A sharp field emitter can be driven past the voltage at which its tunnelling barrier should disappear, yet keep the barrier. To see why, read the current as a balance between supply and transport. The model cathode has tiny emitting tips with a work function of 4.8 eV, facing an anode at distance $D=2$ mm. Each tip multiplies the mean surface field $F$ by $\beta$.

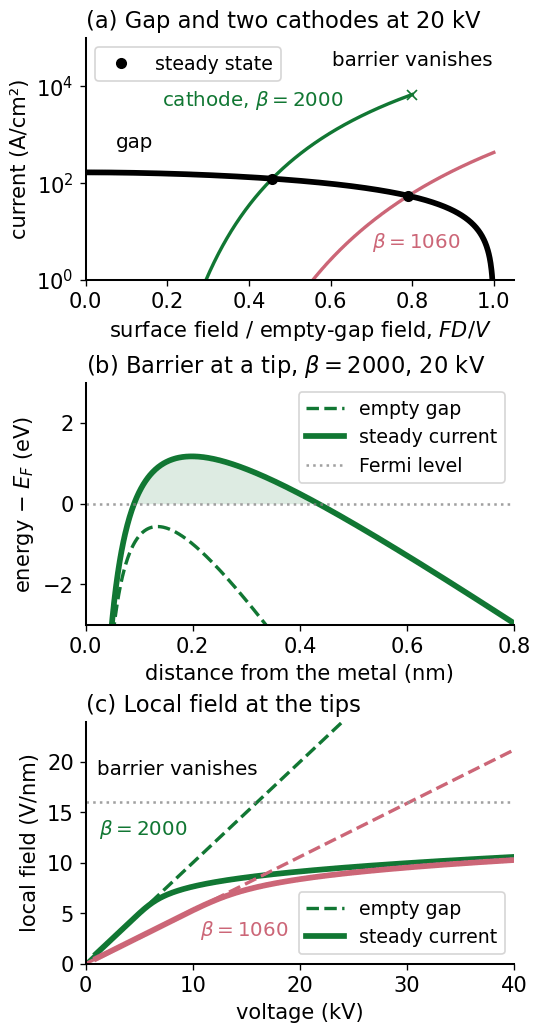

**1. Read each curve as a condition.** In (a), a coloured curve gives the current the tips supply at a given surface field. The black curve gives the current that leaves this field at the cathode once space charge has screened it. A steady state must satisfy both, so it sits at a crossing.

**2. Test the crossing.** Move slightly right of the dot on the green curve. Supply now exceeds the black curve, so charge builds up and lowers the field. To the left, charge drains and the field recovers. In this quasi-static picture, opposite slopes make the state stable.

**3. Convert to local field.** For $\beta=2000$ at voltage $V=20$ kV, the empty-gap field at a tip is $\beta V/D=20$ V/nm. The green cross at 0.8 therefore marks 16 V/nm, where the barrier vanishes. Convert the same dot's position in this way and check it against the solid green curve in (c). Panel (b) shows what the difference does: compare the two maxima with the Fermi level.

**4. Ask when the barrier would be lost.** The dot would have to reach the cross. The cross keeps its height as $V$ changes, because the local field there is always 16 V/nm. The black curve's left end, the fully screened limit, rises as $V^{3/2}$. At 20 kV the cross is about 40 times higher, so the two meet near

$$20\ \text{kV}\times 40^{2/3}\approx 230\ \text{kV}.$$

Within this model, the barrier survives until roughly there, although an empty gap would lose it at 16 kV. Real nanotubes would probably fail from excessive current far earlier, and a regular array would not reach $\beta=2000$.